\section*{Why is a periodic approximant a linear phason strain of the quasicrystal?}

\textbf{Question.} I want to compare a cubic 1/1 model for Zn$_6$Sc with an icosahedral model for i-Zn-Mg-Sc. I have two descriptions of an approximant: ``replace $\tau$ by a ratio of Fibonacci numbers'' and ``apply a linear phason strain''. How do I show that they are the same operation? I would like the cubic cell edge, the strain and the displacement of each Bragg peak, signs included. Can the result also be obtained without a six-dimensional lattice?

\subsection*{Answer: conventions and result}

Let $\tau=(1+\sqrt5)/2$, so that $\tau^2=\tau+1$ and $1+\tau^2=2+\tau$. Define two sets of six vectors,
\begin{equation}\label{uv}
\begin{aligned}
\mathbf u_{1,2}&=(\pm1,\tau,0), & \mathbf v_{1,2}&=(\pm\tau,-1,0),\\
\mathbf u_{3,4}&=(0,\pm1,\tau), & \mathbf v_{3,4}&=(0,\pm\tau,-1),\\
\mathbf u_{5,6}&=(\tau,0,\pm1), & \mathbf v_{5,6}&=(-1,0,\pm\tau),
\end{aligned}
\end{equation}
where the upper sign goes with the odd index. The $\mathbf u_i$ point along the six fivefold axes of an icosahedron. Both sets follow one pattern, built on the pair $(1,\tau)$ for $\mathbf u_i$ and on $(\tau,-1)$ for $\mathbf v_i$. For any two sets $\mathbf f_i$, $\mathbf f'_i$ built on pairs $(\alpha,\beta)$ and $(\alpha',\beta')$, the off-diagonal products cancel between the two signs, leaving
\begin{equation}\label{rule}
\sum_i\mathbf f_i\,\mathbf f_i'^{\,T}=2(\alpha\alpha'+\beta\beta')\,\mathbf 1 .
\end{equation}
In particular,
\begin{equation}\label{sums}
\sum_i\mathbf u_i\mathbf u_i^T=\sum_i\mathbf v_i\mathbf v_i^T=2(2+\tau)\,\mathbf 1,\qquad \sum_i\mathbf u_i\mathbf v_i^T=0 .
\end{equation}

Let $a_R$ be the edge of the rhombohedra whose edge vectors are $\ell\mathbf u_i$, and put
\begin{equation}
\ell=\frac{a_R}{\sqrt{2+\tau}},\qquad \kappa=\frac{\pi}{a_R\sqrt{2+\tau}},\qquad 2(2+\tau)\,\ell\kappa=2\pi .
\end{equation}
Integer sextuples $m_i$ and $h_i$ label positions and reflections:
\begin{equation}\label{labels}
\begin{aligned}
\mathbf x_\parallel&=\ell\sum_i m_i\mathbf u_i, & \mathbf x_\perp&=\ell\sum_i m_i\mathbf v_i,\\
\mathbf Q_\parallel&=\kappa\sum_i h_i\mathbf u_i, & \mathbf Q_\perp&=\kappa\sum_i h_i\mathbf v_i .
\end{aligned}
\end{equation}
Physical space is the parallel space, and wave vectors include the factor $2\pi$. A linear phason strain is the shear $\mathbf x_\perp\to\mathbf x_\perp+E\mathbf x_\parallel$ of the points at fixed $\mathbf x_\parallel$, with $E$ a constant $3\times3$ matrix. Keeping the points fixed and tilting the cut instead describes the same structure by a cut of slope $-E$.

The first result is that the shear displaces each peak by
\begin{equation}\label{shift}
\delta\mathbf Q_\parallel=-E^T\mathbf Q_\perp .
\end{equation}
The second is that, for coprime integers $q\ge p>0$, the $q/p$ approximant has a cubic cell of edge $a$ and the strain $E=\varepsilon\mathbf 1$, with
\begin{equation}\label{main}
a=\frac{2a_R(p+q\tau)}{\sqrt{2+\tau}},\qquad \varepsilon=\frac{q-p\tau}{p+q\tau}.
\end{equation}
For $p=F_n$ and $q=F_{n+1}$, with Fibonacci numbers $F_1=F_2=1$, these become
\begin{equation}\label{fib}
a_n=\frac{2a_R\,\tau^{n+1}}{\sqrt{2+\tau}},\qquad \varepsilon_n=(-1)^n\,\tau^{-(2n+1)} .
\end{equation}

\subsection*{Derivation 1: Fourier transform of a sheared six-dimensional lattice}

\textbf{The lattice.} By \eqref{sums}, the $6\times6$ matrix with columns $(\mathbf u_i,\mathbf v_i)$ has orthogonal rows of squared length $2(2+\tau)$, so its columns are orthogonal with that squared length too. The points $(\mathbf x_\parallel,\mathbf x_\perp)$ therefore form a primitive hypercubic lattice of edge $\sqrt2\,a_R$ and cell volume $8a_R^6$. The points $(\mathbf Q_\parallel,\mathbf Q_\perp)$ form its reciprocal lattice, because
\begin{equation}
\mathbf Q_\parallel\cdot\mathbf x_\parallel+\mathbf Q_\perp\cdot\mathbf x_\perp=2\pi\sum_i h_im_i .
\end{equation}

Let $W$ equal one inside a bounded window in perpendicular space and zero outside. Place a point scatterer at $\mathbf x_\parallel$ whenever the sheared perpendicular coordinate lies in the window:
\begin{equation}\label{rho}
\rho(\mathbf r)=\sum_{m}\delta(\mathbf r-\mathbf x_\parallel)\,W(\mathbf x_\perp+E\mathbf x_\parallel).
\end{equation}
The unstrained quasicrystal is the case $E=0$.

\textbf{The peak shift.} Write the window as a Fourier integral,
\begin{equation}
W(\mathbf z)=\int\frac{d^3g}{(2\pi)^3}\,\widehat W(\mathbf g)\,e^{-i\mathbf g\cdot\mathbf z}.
\end{equation}
Since $\mathbf g\cdot E\mathbf x_\parallel=(E^T\mathbf g)\cdot\mathbf x_\parallel$, the scattering amplitude $A(\mathbf Q)=\int\rho\,e^{-i\mathbf Q\cdot\mathbf r}\,d^3r$ is
\begin{equation}
A(\mathbf Q)=\int\frac{d^3g}{(2\pi)^3}\,\widehat W(\mathbf g)\sum_m e^{-i(\mathbf Q+E^T\mathbf g)\cdot\mathbf x_\parallel-i\mathbf g\cdot\mathbf x_\perp}.
\end{equation}
Poisson's summation formula turns the sum over $m$ into $(2\pi)^6/(8a_R^6)$ times a sum of delta functions, which impose $\mathbf g=\mathbf Q_\perp$ and $\mathbf Q+E^T\mathbf g=\mathbf Q_\parallel$. Integration over $\mathbf g$ gives
\begin{equation}\label{amp}
A(\mathbf Q)=\frac{(2\pi)^3}{8a_R^6}\sum_h\widehat W(\mathbf Q_\perp)\,\delta\big(\mathbf Q-\mathbf Q_\parallel+E^T\mathbf Q_\perp\big).
\end{equation}
Each term keeps its weight and moves to $\mathbf Q_\parallel-E^T\mathbf Q_\perp$, which proves \eqref{shift}.

\textbf{The strain that gives a period.} A lattice vector with $\mathbf x_\perp+E\mathbf x_\parallel=0$ can be added to every point in \eqref{rho} without changing the argument of $W$. Its parallel part is then a period of $\rho$. Choose the three vectors
\begin{equation}
\begin{aligned}
m^{(x)}&=(p,-p,0,0,q,q),\\
m^{(y)}&=(q,q,p,-p,0,0),\\
m^{(z)}&=(0,0,q,q,p,-p).
\end{aligned}
\end{equation}
For the first of them, \eqref{labels} gives
\begin{equation}
\mathbf x_\parallel=2\ell(p+q\tau)\,\hat{\mathbf x},\qquad \mathbf x_\perp=2\ell(p\tau-q)\,\hat{\mathbf x},
\end{equation}
and the other two give the same multiples of $\hat{\mathbf y}$ and $\hat{\mathbf z}$. Requiring all three to be periods fixes the three columns of $E$. The result is $E=\varepsilon\mathbf 1$ with $\varepsilon=(q-p\tau)/(p+q\tau)$, and the periods span a cube of edge $a=2\ell(p+q\tau)$. This proves \eqref{main}.

The sheared vectors $\mathbf v_i+\varepsilon\mathbf u_i$ are built on the pair
\begin{equation}\label{replace}
(\tau+\varepsilon,\;-1+\varepsilon\tau)=\frac{p\,(2+\tau)}{p+q\tau}\,\Big(\frac qp,\;-1\Big).
\end{equation}
Up to a common factor, the shear thus replaces $\tau$ by $q/p$ in the perpendicular vectors. The physical edges $\ell\mathbf u_i$ keep $\tau$.

\textbf{Centring.} By \eqref{replace}, the sheared perpendicular coordinate has zero $x$ component when $q(m_1-m_2)=p(m_5+m_6)$. As $p$ and $q$ are coprime, this means $m_1-m_2=pj_x$ and $m_5+m_6=qj_x$ with $j_x$ an integer. The other components give integers $j_y$ and $j_z$ in the same way, and the period is $(a/2)(j_x,j_y,j_z)$. For the $m_i$ to be integers we need
\begin{equation}
pj_x\equiv qj_y,\qquad pj_y\equiv qj_z,\qquad pj_z\equiv qj_x\pmod 2 .
\end{equation}
If $p$ and $q$ are both odd, the three $j$ have equal parity, and these periods form a body-centred cubic lattice (I). If one of $p$, $q$ is even, all three $j$ are even, and the lattice is primitive (P).

\textbf{Cubic indices.} Put $h=h_1-h_2$ and $h'=h_5+h_6$, so that $Q_{\parallel x}=\kappa(h+\tau h')$ and $Q_{\perp x}=\kappa(\tau h-h')$. The displaced peak has the $x$ component
\begin{equation}
\kappa\big[(1-\varepsilon\tau)h+(\tau+\varepsilon)h'\big]=\frac{\kappa(2+\tau)}{p+q\tau}\,(ph+qh')=\frac{2\pi}{a}\,(ph+qh').
\end{equation}
Treating $y$ and $z$ alike puts every peak at $(2\pi/a)(H,K,L)$, with
\begin{equation}\label{HKL}
\begin{aligned}
H&=p(h_1-h_2)+q(h_5+h_6),\\
K&=p(h_3-h_4)+q(h_1+h_2),\\
L&=p(h_5-h_6)+q(h_3+h_4).
\end{aligned}
\end{equation}
Terms of \eqref{amp} with the same $H,K,L$ add to form one reflection. For odd $p$ and $q$ the sum $H+K+L$ is even, which is the reflection condition of the body-centred lattice.

\textbf{Fibonacci ratios.} Binet's formula is $F_n=(\tau^n-\sigma^n)/\sqrt5$ with $\sigma=-1/\tau$. Using $\tau-\sigma=\sqrt5$, $1+\tau\sigma=0$ and $1+\tau^2=\sqrt5\,\tau$, we find
\begin{equation}
F_{n+1}-\tau F_n=(-1)^n\tau^{-n},\qquad F_n+\tau F_{n+1}=\tau^{n+1}.
\end{equation}
Substitution in \eqref{main} gives \eqref{fib}.

\subsection*{Derivation 2: counting planes in three dimensions}

\textbf{The tiling.} Take six families of parallel, equally spaced planes in an ordinary three-dimensional space with coordinate $\mathbf y$. Family $i$ consists of the planes on which
\begin{equation}
\phi_i(\mathbf y)=\frac{\mathbf k_i\cdot\mathbf y}{2\pi}+\gamma_i
\end{equation}
is an integer. The wave vectors $\mathbf k_i$ span space. The offsets $\gamma_i$ are generic, so that no four planes share a point and no three share a line. To each region between the planes assign the integers $m_i=\lfloor\phi_i\rfloor$ and the vertex
\begin{equation}\label{vertex}
\mathbf x_\parallel(\mathbf y)=\ell\sum_i\lfloor\phi_i(\mathbf y)\rfloor\,\mathbf u_i .
\end{equation}
Crossing a plane of family $i$ moves the vertex by one edge $\pm\ell\mathbf u_i$. The eight regions around an intersection of three planes therefore give the corners of a rhombohedron. This is de Bruijn's dual construction. It tiles space without gaps or overlaps provided that each nonzero $\det(\mathbf k_i,\mathbf k_j,\mathbf k_l)$ has the sign of $\det(\mathbf u_i,\mathbf u_j,\mathbf u_l)$. A triple with zero determinant has no intersections and contributes no tiles.

Equation \eqref{vertex} has the form $\mathbf x_\parallel=M\mathbf y$ plus a bounded term, with $M=(\ell/2\pi)\sum_i\mathbf u_i\mathbf k_i^T$. The sign condition and the Cauchy--Binet formula give $\det M>0$. Taking $M\mathbf y$ as the new coordinate leaves the tiling unchanged, so we may normalise the grid by
\begin{equation}\label{norm}
\ell\sum_i\mathbf u_i\mathbf k_i^T=2\pi\,\mathbf 1 .
\end{equation}
With $\{\phi\}=\phi-\lfloor\phi\rfloor$, the vertices are then
\begin{equation}\label{mod}
\mathbf x_\parallel=\mathbf y+\ell\sum_i\big(\gamma_i-\{\phi_i\}\big)\mathbf u_i .
\end{equation}

\textbf{Where the tiling diffracts.} Consider the tiles of one orientation $(i,j,l)$. Their intersection points $\mathbf y$ form a translate of a lattice with reciprocal basis $\mathbf k_i,\mathbf k_j,\mathbf k_l$. At these points the three corresponding fractional parts vanish, and \eqref{mod} gives the same corner of each tile. The phase factor $e^{-i\mathbf Q\cdot\mathbf x_\parallel}$ of that corner is a constant times $e^{-i\mathbf Q\cdot\mathbf y}$ times one periodic factor for each of the other three families $s$. With $\lambda_s=\ell\,\mathbf Q\cdot\mathbf u_s$, that factor has the Fourier series
\begin{equation}\label{series}
e^{i\lambda_s\{\phi_s\}}=\sum_{h_s}\frac{e^{i\lambda_s}-1}{i(\lambda_s-2\pi h_s)}\,e^{2\pi ih_s\phi_s},
\end{equation}
where a coefficient with vanishing denominator is taken as its limit, one. The series holds at every intersection, since generic offsets keep $\phi_s$ away from the integers there.

Each term of the product depends on $\mathbf y$ through $\exp[-i(\mathbf Q-\sum_sh_s\mathbf k_s)\cdot\mathbf y]$. Its sum over the intersections gives peaks where $\mathbf Q-\sum_sh_s\mathbf k_s$ is an integer combination of $\mathbf k_i,\mathbf k_j,\mathbf k_l$. For every tile orientation the peaks therefore lie in the set
\begin{equation}\label{peaks}
\mathbf Q=\sum_{i=1}^{6}h_i\mathbf k_i .
\end{equation}
Placing the same scatterers in each tile of an orientation multiplies its amplitude by a form factor and leaves this set unchanged.

\textbf{The freedom left in the grid.} For each Cartesian component of the $\mathbf k_i$, condition \eqref{norm} is three independent linear equations in six unknowns. By \eqref{sums}, the icosahedral grid $\mathbf k_i=\kappa\mathbf u_i$ is a solution, and the three components of the $\mathbf v_i$ span the homogeneous solutions. The general solution is thus
\begin{equation}\label{general}
\mathbf k_i=\kappa\,(\mathbf u_i-E^T\mathbf v_i),
\end{equation}
where $E$ is, at this stage, a name for nine free coefficients. Inserting \eqref{general} in \eqref{peaks} gives $\mathbf Q=\mathbf Q_\parallel-E^T\mathbf Q_\perp$.

To identify $E$, multiply the transpose of \eqref{general} by $\ell\mathbf v_i$ and sum:
\begin{equation}\label{extract}
\ell\sum_i\mathbf v_i\mathbf k_i^T=-2\pi E .
\end{equation}
The label $\mathbf x_\perp=\ell\sum_i\lfloor\phi_i\rfloor\mathbf v_i$ of a vertex is therefore $-E\mathbf y$ plus a bounded term. Together with \eqref{mod}, this shows that $\mathbf x_\perp+E\mathbf x_\parallel$ stays bounded over the whole tiling. Any other matrix would leave a term growing linearly with distance. Hence $E$ is the phason strain with the stated sign, and \eqref{shift} follows.

\textbf{The rational grid.} Now replace $\tau$ by $q/p$ in the plane normals. That is, take $\mathbf k_i=C\,\mathbf t_i$, where the integer vectors $\mathbf t_i$ follow the pattern \eqref{uv} with the pair $(p,q)$. Rule \eqref{rule} gives
\begin{equation}
\sum_i\mathbf u_i\mathbf t_i^T=2(p+q\tau)\,\mathbf 1,\qquad \sum_i\mathbf v_i\mathbf t_i^T=2(p\tau-q)\,\mathbf 1 .
\end{equation}
The normalisation \eqref{norm} fixes $C=\pi/[\ell(p+q\tau)]$. A step of $2\pi/C$ along $\hat{\mathbf x}$ raises each $\phi_i$ by the integer $t_{ix}$ and so maps the grid onto itself. It moves each vertex by
\begin{equation}
\ell\sum_it_{ix}\mathbf u_i=2\ell(p+q\tau)\,\hat{\mathbf x}.
\end{equation}
The same holds along $\hat{\mathbf y}$ and $\hat{\mathbf z}$, so the tiling has a cubic cell with $a=2\ell(p+q\tau)=2\pi/C$. From \eqref{extract},
\begin{equation}
E=-\frac{\ell C}{\pi}\,(p\tau-q)\,\mathbf 1=\frac{q-p\tau}{p+q\tau}\,\mathbf 1 .
\end{equation}
This is \eqref{main} again. The peaks \eqref{peaks} are $(2\pi/a)\sum_ih_i\mathbf t_i$, whose components reproduce \eqref{HKL}.

\textbf{The sign condition and the tile count.} Up to a sign fixed by the triple, the twenty determinants of the $\mathbf t_i$ are $2pq^2$ (six triples), $q^3+p^3$ (four), $2p^2q$ (six) and $q^3-p^3$ (four). The determinants of the $\mathbf u_i$ are the same polynomials at $(p,q)=(1,\tau)$. They equal $2\tau^2$ for the first two kinds, the prolate tiles, and $2\tau$ for the last two, the oblate tiles. None of the polynomials is negative for $q\ge p>0$, so the sign condition holds.

A triple has $|\det(\mathbf t_i,\mathbf t_j,\mathbf t_l)|$ intersections per cubic cell. The numbers of tiles per cell are therefore
\begin{equation}\label{count}
N_{\rm pro}=12pq^2+4(q^3+p^3),\qquad N_{\rm obl}=12p^2q+4(q^3-p^3).
\end{equation}
Their volumes add up to that of the cube:
\begin{equation}
\ell^3\big(2\tau^2N_{\rm pro}+2\tau N_{\rm obl}\big)=8\ell^3(p+q\tau)^3=a^3 .
\end{equation}

\textbf{Fibonacci ratios.} The step from one order to the next is $(p,q)\to(q,p+q)$. Under it,
\begin{equation}
\begin{aligned}
p+q\tau&\to q+(p+q)\tau=\tau\,(p+q\tau),\\
q-p\tau&\to p+q-q\tau=-\tau^{-1}(q-p\tau).
\end{aligned}
\end{equation}
Each step multiplies the cell edge by $\tau$ and the strain by $-\tau^{-2}$. Starting from $a_1=2\ell\tau^2$ and $\varepsilon_1=(1-\tau)/(1+\tau)=-\tau^{-3}$, induction gives \eqref{fib}. The strain alternates in sign and falls as $\tau^{-2n}$, that is, as $a_n^{-2}$.

\subsection*{What each route assumes}

\textbf{The first route} assumes a primitive hypercubic lattice and a bounded window that stays fixed under the shear, with no sheared lattice point on its boundary. The shape of the window is free: it enters the weights in \eqref{amp} and drops out of the peak positions. No tiling is required, and none is guaranteed. The approximant is specified by choosing three lattice vectors to become periods, and the replacement of $\tau$ by $q/p$ is a consequence.

\textbf{The second route} assumes rigid rhombohedra, flat and equally spaced grid planes with generic offsets, the sign condition on the determinants, and identical contents for tiles of equal orientation. It uses neither a window nor a six-dimensional Fourier transform. The replacement of $\tau$ by $q/p$ is the input, and the linear strain is a consequence. This route also supplies the tile counts \eqref{count}.

\textbf{Both routes} assume kinematic scattering from an infinite structure, a uniform $E$, and the same edge $a_R$ in quasicrystal and approximant. Neither contains an energy, so neither selects the order $n$ that an alloy adopts.

\subsection*{A model for the 1/1 comparison}

Take an assumed edge $a_R=0.5$ nm for both structures. The numbers below belong to this model and are not measured properties of Zn$_6$Sc or i-Zn-Mg-Sc. The 1/1 approximant is body-centred, with $a=1.376$ nm and $\varepsilon=-0.2361$. Its cubic cell holds 20 prolate and 12 oblate rhombohedra.

Consider three reflections. Reflections A and B lie on twofold axes, at $\mathbf Q_\parallel=\kappa\tau^2(\mathbf u_5+\mathbf u_6)$ and $\kappa\tau^2(\mathbf u_1+\mathbf u_3)$, and have equal $|\mathbf Q_\parallel|$. Reflection C lies on a fivefold axis, at $\kappa\tau^3\mathbf u_1$. In the table $\mathbf Q=\mathbf Q_\parallel-\varepsilon\mathbf Q_\perp$ is the position in the 1/1 approximant, and wave vectors are in nm$^{-1}$.

\begin{center}
\begin{tabular}{cccccc}
 & $(h_1,\dots,h_6)$ & $|\mathbf Q_\parallel|$ & $|\mathbf Q_\perp|$ & $(H,K,L)$ & $|\mathbf Q|$\\
\hline
A & $(1,-1,0,0,2,2)$ & 27.99 & 2.52 & $(6,0,0)$ & 27.39\\
B & $(2,1,2,0,1,0)$ & 27.99 & 2.52 & $(2,5,3)$ & 28.14\\
C & $(2,1,1,-1,1,1)$ & 26.62 & 1.48 & $(3,5,0)$ & 26.62
\end{tabular}
\end{center}

The strain moves A to smaller and B to larger $|\mathbf Q|$, so one powder line of the quasicrystal splits, with B lying 2.74\% above A. A change of $a_R$ scales all wave vectors by one factor and can neither produce nor alter this ratio.

The magnitude $|\mathbf Q|=|\mathbf Q_\parallel-\varepsilon\mathbf Q_\perp|$ of the three reflections is plotted against $\varepsilon$ at fixed $a_R=0.5$ nm, with the strains of the first three approximants marked. The curves of A and B cross in the quasicrystal, $\varepsilon=0$, so B lies above A in the 1/1 and 3/2 approximants and below it in the 2/1. The curve of C stays almost flat.

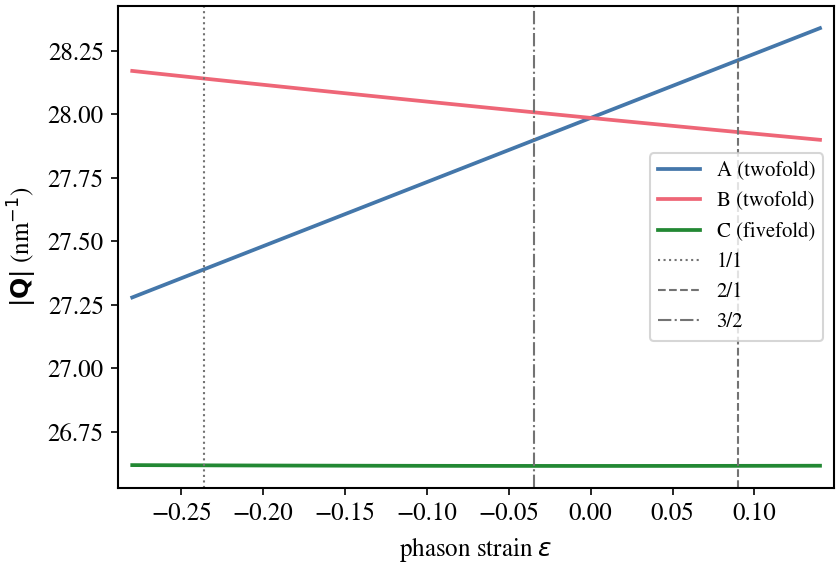

For the higher orders, reflection A has $Q_{\perp x}=-2\kappa/\tau^2$. It is displaced along $\hat{\mathbf x}$ by $\delta Q_x=2\kappa\varepsilon_n/\tau^2$ and becomes $(H,0,0)$ with $H=2p+4q$:

\begin{center}
\begin{tabular}{ccccccc}
$n$ & $q/p$ & lattice & $a_n$ (nm) & $\varepsilon_n$ & $H$ & $\delta Q_x$ (nm$^{-1}$)\\
\hline
1 & 1/1 & I & 1.376 & $-0.2361$ & 6 & $-0.596$\\
2 & 2/1 & P & 2.227 & $0.0902$ & 10 & $0.228$\\
3 & 3/2 & P & 3.603 & $-0.0344$ & 16 & $-0.087$\\
4 & 5/3 & I & 5.830 & $0.0132$ & 26 & $0.033$\\
5 & 8/5 & P & 9.434 & $-0.0050$ & 42 & $-0.013$
\end{tabular}
\end{center}

Successive approximants place the reflection on alternate sides of its icosahedral position, and its distance from that position shrinks by the factor $\tau^2$ at each order.